Fugacity coefficient of steam: why do the pressure integral and the volume integral differ by Z − 1 − ln Z?

QUESTION

I am modelling an anneal of a silicon wafer with an oxide film in superheated steam at T = 600 K and P = 5 MPa. I need the chemical potential of the water vapour, so I need its fugacity f. For the gas I use the virial model

Z = PV/(RT) = 1 + B/V + C/V²

with V the molar volume and assumed coefficients B = −120 cm³/mol and C = 2000 cm⁶/mol² at this temperature.

I have two formulas for the fugacity coefficient φ = f/P:

(a) ln φ = ∫₀ᴾ (Z − 1) dP′/P′
(b) ln φ = Z − 1 − ln Z + (1/RT) ∫ from V to ∞ of (P′ − RT/V′) dV′

The integral in (b) by itself already gives BP/(RT) to first order in P. Where does Z − 1 − ln Z come from, may I drop it, and what is the next term of the pressure series?

ANSWER

Both formulas are right, and Z − 1 − ln Z has to stay: it contributes at second order in P. The series is

(c) ln φ = BP/(RT) + (C − B²)P²/(2R²T²) + O(P³)

Below are two derivations. The first starts from the Gibbs energy and reaches (a) first. The second starts from the Helmholtz energy and reaches (b) first.

Conventions. Primes mark integration variables; P′ and V′ are linked by the equation of state at the fixed temperature T. μ is the chemical potential per mole, and μ₀(T) is that of the substance as a hypothetical ideal gas at T and the reference pressure P₀. The fugacity is defined by

μ = μ₀(T) + RT ln(f/P₀)

An ideal gas at pressure P has μ_id = μ₀ + RT ln(P/P₀). Hence RT ln φ = μ − μ_id, with both gases at the same T and P. I also write ρ = 1/V and y = P/(RT).

DERIVATION 1: GIBBS ENERGY, ALONG THE PRESSURE AXIS

Step 1. For a pure substance μ is the molar Gibbs energy, so at constant T

dμ = V dP

The definition of f gives dμ = RT d ln f. Therefore

d ln f = V dP/(RT) = Z dP/P

Subtract d ln P = dP/P:

d ln φ = (Z − 1) dP/P

As P → 0 the gas becomes ideal and φ → 1. Integration from 0 to P gives (a).

Step 2. To change the variable from P to V, use PV = ZRT in two ways. The product rule gives

Z dP/P = V dP/(RT) = dZ − P dV/(RT)

and the logarithm gives

dP/P = dZ/Z − dV/V

The difference of these two lines is

d ln φ = dZ − dZ/Z − [P/(RT) − 1/V] dV

Integrate from the dilute limit, where V = ∞ and Z = 1. The first two terms give Z − 1 − ln Z. Reversing the limits of the last integral turns its minus sign into a plus, and (b) follows.

Step 3. For the series, the virial model reads

y = ρ + Bρ² + Cρ³

Inverted to second order, this is ρ = y − By² + O(y³). Insert it into Z = 1 + Bρ + Cρ²:

Z = 1 + By + (C − B²)y² + O(y³)

Since dP/P = dy/y, (a) becomes

ln φ = ∫₀ʸ [B + (C − B²)y′ + O(y′²)] dy′ = By + (C − B²)y²/2 + O(y³)

With y = P/(RT) this is (c).

DERIVATION 2: HELMHOLTZ ENERGY, BY ADDING MOLECULES AT FIXED VOLUME

Step 1. Take n moles in a container of volume W, so that V = W/n. The Helmholtz energy A(T, W, n) gives

P = −(∂A/∂W) at fixed T, n
μ = (∂A/∂n) at fixed T, W

Let ΔA be A minus the Helmholtz energy of an ideal gas with the same T, W and n. Then

∂ΔA/∂W = −(P − nRT/W)

and ΔA → 0 as W → ∞ at fixed n. Integrate from W to ∞ and substitute W′ = nV′:

ΔA = n J(V), with J(V) = ∫ from V to ∞ of (P′ − RT/V′) dV′

Step 2. Differentiate with respect to n at fixed W. Because V = W/n, ∂V/∂n = −V/n, and

Δμ = J − V dJ/dV = J + V(P − RT/V) = J + RT(Z − 1)

This is the difference from an ideal gas at the same T and V. That ideal gas has the pressure RT/V, not P, so its chemical potential is μ₀ + RT ln[RT/(VP₀)]. Adding the two parts and comparing with the definition of f,

ln(f/P₀) = ln[RT/(VP₀)] + Z − 1 + J/(RT)

Subtract ln(P/P₀) and use RT/(PV) = 1/Z:

ln φ = Z − 1 − ln Z + J/(RT)

This is (b). The origin of the extra terms is now visible. Z − 1 comes from the change of V = W/n when molecules are added, and −ln Z converts the comparison at equal volume into one at equal pressure.

Step 3. To recover (a), differentiate (b) with respect to V. Since dJ/dV = −(P − RT/V) = −RT(Z − 1)/V,

d ln φ/dV = (Z − 1)[(1/Z) dZ/dV − 1/V] = (Z − 1) d ln P/dV

The last equality holds because P = ZRT/V. The right side of (b) vanishes as V → ∞, so integration from there gives (a).

Step 4. For the series, the virial model gives J/(RT) = Bρ + Cρ²/2. Then (b) reads

ln φ = 2Bρ + 3Cρ²/2 − ln(1 + Bρ + Cρ²)

Expanding the logarithm,

ln φ = Bρ + (B² + C)ρ²/2 + O(ρ³)

With ρ = y − By² + O(y³), the first term supplies −B²y² at second order. The total coefficient of y² is (B² + C)/2 − B² = (C − B²)/2, which is (c) again.

If you dropped Z − 1 − ln Z, you would keep J/(RT) alone. Its y² coefficient is C/2 − B². The missing B²/2 is the leading part of Z − 1 − ln Z.

WHAT EACH ROUTE ASSUMES

Both routes assume a homogeneous pure gas in equilibrium, without change of its molecular species, and an equation of state known at the one temperature T. Both assume that the thermodynamic potentials are extensive, with surface terms left out, so that μ is the molar Gibbs energy and P depends on W and n through W/n.

Derivation 1 assumes in addition:
• φ → 1 as P → 0;
• V is a single-valued, smooth function of pressure from 0 to P, so the path stays on one gas branch;
• (Z − 1)/P can be integrated down to P = 0.

Derivation 2 assumes in addition:
• ΔA → 0 as W → ∞ at fixed n;
• P − RT/V can be integrated out to V = ∞.
Its Step 3 also needs P > 0 along the path, so that ln P exists. If P is not monotonic in V, the integral in (a) is then to be read along the path in V.

The series (c) needs the virial form through C/V², with B and C functions of T alone. A further term D/V³ in Z would first enter ln φ at order P³.

NUMBERS FOR YOUR STEAM MODEL

These results belong to the model with your assumed B and C. Put b = BP/(RT) = −0.120 and c = CP²/(RT)² = 0.00201. Since V = ZRT/P, the virial equation becomes

Z³ − Z² − bZ − c = 0

The gas root is Z = 0.8634, and V = 861 cm³/mol. At this density 1 + 2Bρ = 0.721, which is positive. With B < 0 and C > 0, the slope dP/dρ = RT(1 + 2Bρ + 3Cρ²) is therefore positive at this and every lower density, so the path from zero pressure stays on one branch.

The parts of (b) are:

J/(RT) = −0.1380
Z − 1 − ln Z = 0.01028
ln φ = −0.1277

The series (c), cut after P², gives ln φ = −0.1265.

Pressure P is varied in the plot at fixed T = 600 K, B = −120 cm³/mol and C = 2000 cm⁶/mol², which compares ln φ from (b) with the series (c), its first term BP/(RT), and J/(RT) alone. All four curves merge at low pressure. At higher pressure the series (c) stays closest to (b), while J/(RT) alone falls well below it and is a poorer approximation than even the first term.

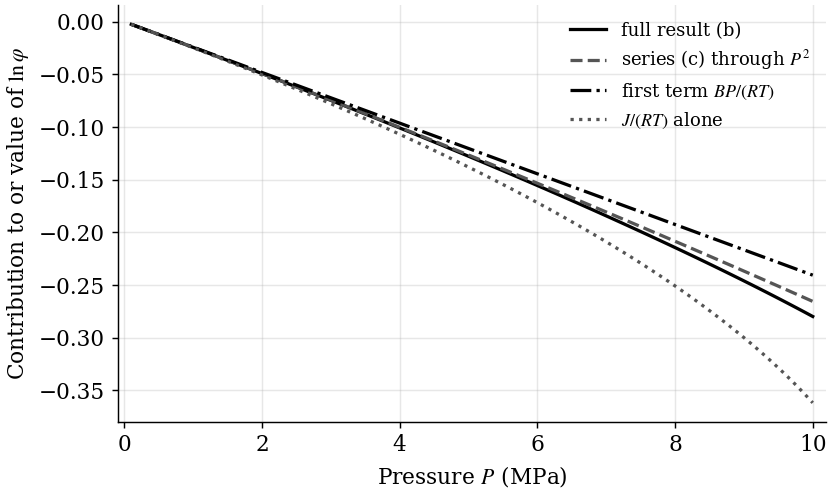

From (b), φ = 0.880 and f = 4.40 MPa. The chemical potential differs from that of an ideal gas at the same T and P by RT ln φ = −637 J/mol. With P₀ = 0.1 MPa, μ − μ₀ = 18.9 kJ/mol.

For the oxide film, suppose that water dissolves as intact molecules at a small concentration x, with μ = μ*(T, P) + RT ln x. Equating this to μ of the steam makes x proportional to f at fixed T and P. The equilibrium concentration is then φ times the value you would get by setting f = P, which is a reduction by 12.0 percent.